Lossy cable before a cryogenic amplifier: what it costs in noise

A gate sensor sends its 200 MHz signal through a cable to a SiGe amplifier at 4 K. The cable weakens the signal and adds thermal noise of its own. The six problems below derive the noise temperature of the whole chain, referred to the device end of the cable, and then put numbers in.

Conventions

• L is the power entering the cable divided by the power leaving it, so L > 1. In decibels the loss is 10 log₁₀ L.
• S is a noise power per unit bandwidth, carried by a wave in one direction at positive frequency f. Its noise temperature is S/k, with k the Boltzmann constant.
• S counts thermal power. The zero-point term hf/2 is left out.
• The reference plane is the device end of the cable. "Input-referred" means referred to this plane.
• Cable, source and amplifiers are matched, so no wave is reflected at a junction. For a reflecting gate sensor we assume an ideal circulator in front of the plane. It passes the sensor's signal into the cable and sends waves coming back out of the cable into a matched drive line.
• G₁ and G₂ are power gains. An amplifier with noise temperature T₁ delivers the output density G₁kT₁ when no thermal noise enters it. T₂ is defined in the same way.

PROBLEM 1. How far is thermal noise from kT?

A matched load at temperature T emits the Planck density S = hf/(eˣ − 1), with x = hf/(kT). Write Θ = S/k. Show that T − hf/(2k) < Θ < T at every temperature T > 0.

Solution

Dividing Θ by T gives

  Θ/T = x/(eˣ − 1).

Upper bound: for x > 0 we have eˣ − 1 > x, so Θ/T < 1.

Lower bound: with y = x/2 the same ratio reads

  x/(eˣ − 1) = y coth y − y.

The function y cosh y − sinh y vanishes at y = 0 and has the derivative y sinh y, which is positive for y > 0. Hence y coth y > 1, and

  Θ/T > 1 − x/2, that is, Θ > T − hf/(2k).

The Rayleigh-Jeans limit hf ≪ kT replaces Θ by T. This replacement overstates the noise temperature by less than hf/(2k), which at 200 MHz is 4.80 mK.

PROBLEM 2. What does a warm cable emit?

A matched cable of loss ratio L has the uniform temperature Tₚ. Find the noise density E that it adds at its output, in the Rayleigh-Jeans limit.

Solution

Connect a matched source to the input and a matched load to the output, both at Tₚ. Everything is now in equilibrium, so no net power crosses the output plane in any frequency band.

The load sends kTₚ towards the cable. It must therefore receive kTₚ. What it receives is the weakened source noise plus the cable's own emission:

  kTₚ/L + E = kTₚ.

This gives

  E = (1 − 1/L) kTₚ.

The cable is linear and its emission is set by its own loss and temperature. E therefore stays the same when the source is replaced by one with noise temperature Tₛ. The noise temperature at the cable's output is then

  Tₒᵤₜ = Tₛ/L + (1 − 1/L) Tₚ.

To refer the added part to the input, multiply it by L. The cable contributes (L − 1)Tₚ at the reference plane.

PROBLEM 3. Which Tₚ belongs to a cable with a temperature gradient?

Our cable runs from a cold device stage to the amplifier stage, so it has no single temperature. Let u run from 0 at the device end to 1 at the amplifier end, and let T(u) be the local temperature. Assume that the attenuation per unit length is constant along the cable.

(a) Find the input-referred cable noise.
(b) Find the Tₚ that puts it into the form (L − 1)Tₚ when T(u) rises linearly from Ta to Tb.

Solution

(a) The power that reaches position u is the input power times L^(−u). A thin slice du has the loss ratio L^(du) = 1 + ln L du to first order. By Problem 2 it adds the noise temperature T(u) ln L du at its place. Referring this to the input multiplies it by L^u. The sum over all slices is

  cable noise = ln L ∫₀¹ T(u) L^u du.

For a uniform temperature the integral gives (L − 1)Tₚ, in agreement with Problem 2.

(b) Insert T(u) = Ta + (Tb − Ta)u. Integration by parts gives

  ln L ∫₀¹ u L^u du = L − (L − 1)/ln L.

Dividing the whole cable noise by L − 1 yields

  Tₚ = Ta + (Tb − Ta) w, with w = L/(L − 1) − 1/ln L.

The weight L^u grows towards the amplifier end, so the warm half counts more than the cold half and w > 1/2. The plain average of the two end temperatures is too low.

The bound of Problem 1 carries over. Each slice is overstated by less than hf/(2k), so the Rayleigh-Jeans cable noise is too high by less than (L − 1)hf/(2k), whatever the temperature profile.

PROBLEM 4. Add the amplifiers

The cable feeds an amplifier with T₁ and G₁, followed by a second one with T₂ and G₂. Find the input-referred noise temperature Tₑ of the chain.

Solution

Follow the noise from left to right, starting with a source of noise temperature Tₛ.

  After the cable:    Tₛ/L + (1 − 1/L)Tₚ
  After amplifier 1:  G₁[Tₛ/L + (1 − 1/L)Tₚ + T₁]
  After amplifier 2:  G₂{G₁[Tₛ/L + (1 − 1/L)Tₚ + T₁] + T₂}

A signal entering at the reference plane is multiplied by G₁G₂/L on the same path. Divide the last line by this factor:

  Tsys = Tₛ + (L − 1)Tₚ + L T₁ + L T₂/G₁.

The first term belongs to the source. The rest is the noise of the chain:

  ┌───────────────────────────────────┐
  │ Tₑ = (L − 1)Tₚ + L T₁ + L T₂/G₁   │
  └───────────────────────────────────┘

Both amplifier terms carry the factor L because the signal is already weaker by L when it meets their noise. The gain G₂ has dropped out, since it acts on signal and noise alike.

For L = 1 the result becomes T_A = T₁ + T₂/G₁, the noise temperature of the amplifiers alone.

PROBLEM 5. Is the penalty just L?

It is tempting to say that a cable of loss ratio L costs a factor L in signal-to-noise ratio. Find the actual factor, and state when it exceeds L.

Solution

At the reference plane the signal power is the same with and without cable loss. The cost is therefore the ratio of the system noise temperatures:

  r = [Tₛ + (L − 1)Tₚ + L T_A]/(Tₛ + T_A).

Write the numerator as L(Tₛ + T_A) + (L − 1)(Tₚ − Tₛ). Then

  r = L + (L − 1)(Tₚ − Tₛ)/(Tₛ + T_A).

The penalty equals L when the cable is as cold as the source noise, Tₚ = Tₛ. It exceeds L when Tₚ > Tₛ, because the cable then replaces part of the source noise by something hotter.

What r means for readout speed: let Pₛ be the power, at the reference plane, of the difference between the waves reflected for the two charge states. In a noise bandwidth B over which gain and noise are flat, the signal-to-noise ratio is

  SNR = Pₛ/(k Tsys B).

At fixed Pₛ and SNR, the usable bandwidth is proportional to 1/Tsys. Cable loss divides it by r.

PROBLEM 6. Gate sensing at 200 MHz with a SiGe amplifier at 4 K

Take the following model. All values except the frequency, the amplifier stage temperature and the required SNR are assumed.

  Cable loss:                            2 dB (assumed)
  Cable temperature, device end:         0.1 K (assumed)
  Cable temperature, amplifier end:      4 K, linear profile (assumed)
  Source noise temperature Tₛ:           0.1 K (assumed)
  SiGe amplifier, noise temperature T₁:  3 K (assumed)
  SiGe amplifier, gain G₁:               30 dB (assumed)
  Second amplifier, T₂:                  100 K (assumed)
  Signal power Pₛ:                       10⁻¹⁶ W (assumed)
  Required SNR:                          10, as a power ratio

T₂ includes the noise of the line between the two amplifiers. Note that 4 K is the physical temperature of the amplifier stage. It sets the warm end of the cable, while T₁ describes the amplifier's noise.

(a) Find Tₑ.
(b) Find the penalty r and the usable bandwidth.
(c) Check the Rayleigh-Jeans limit.

Solution

(a) First convert the decibel values to ratios: L = 1.585 and G₁ = 1000.

The gradient formula of Problem 3 gives w = 0.538 and

  Tₚ = 2.20 K.

The three terms of Tₑ are then

  Cable, (L − 1)Tₚ:            1.29 K
  First amplifier, L T₁:       4.75 K
  Second amplifier, L T₂/G₁:   0.158 K
  Sum, Tₑ:                     6.20 K

The amplifiers alone would give T_A = 3.10 K. In this model the first amplifier is the largest term, and part of that term is the cable's doing: L T₁ exceeds T₁ by 1.75 K.

(b) Adding the source noise gives

  Tsys = 6.30 K with cable loss,
  Tsys = 3.20 K without it.

The penalty is r = 1.97, compared with L = 1.58. It exceeds L because Tₚ lies above Tₛ, as Problem 5 requires.

The usable bandwidth B = Pₛ/(SNR k Tsys) is

  115 kHz with cable loss,
  226 kHz without it.

If the whole lossy length were held at 0.1 K, the penalty would fall to L. Cooling the cable removes the excess over L, and the factor L itself can be lowered by reducing the loss.

Compared with a cable held entirely at 0.1 K, for which r = L, the cable with the linear temperature profile has the higher penalty, and the gap widens as the loss grows. The penalty r is plotted against the cable loss in decibels, with the source noise temperature fixed at 0.1 K, the warm end of the gradient at 4 K and T_A at 3.10 K. The vertical line marks the assumed loss of 2 dB.

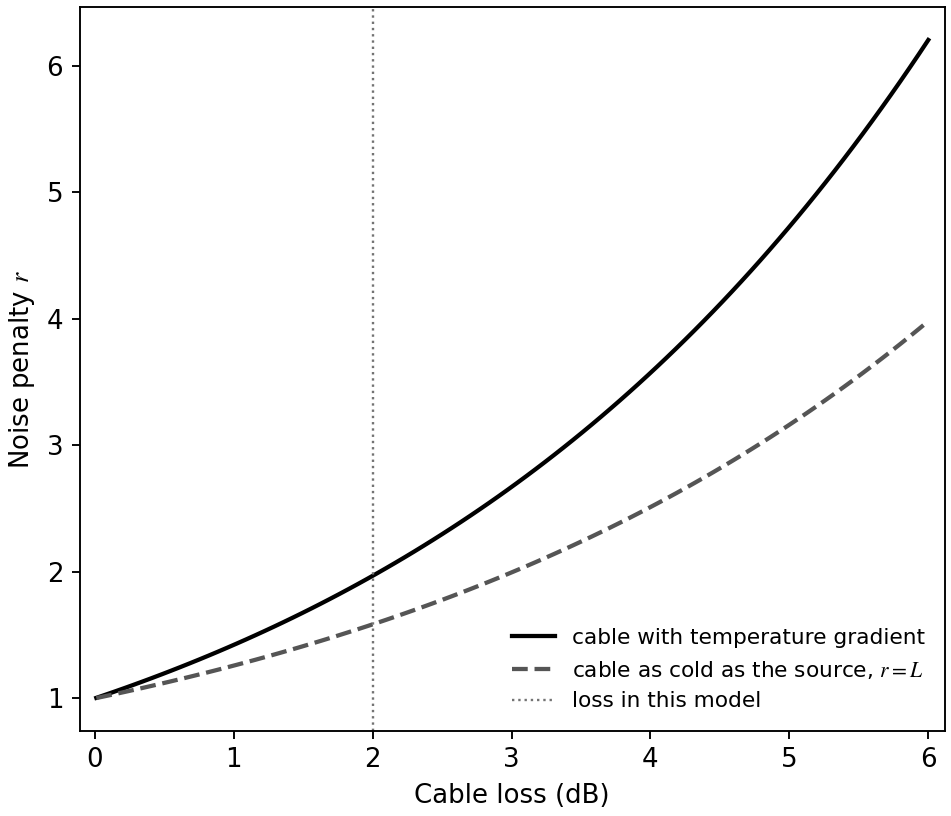

(c) Replace T(u) in the integral of Problem 3 by the Planck value Θ and integrate numerically. The cable noise comes out lower than in (a) by 2.80 mK. This respects the bound (L − 1)hf/(2k) = 2.81 mK and is less than one thousandth of Tₑ. The amplifier terms do not change, since T₁ and T₂ are defined directly through noise densities. The Rayleigh-Jeans form therefore serves for this chain, even though the cable's cold end is at 0.1 K.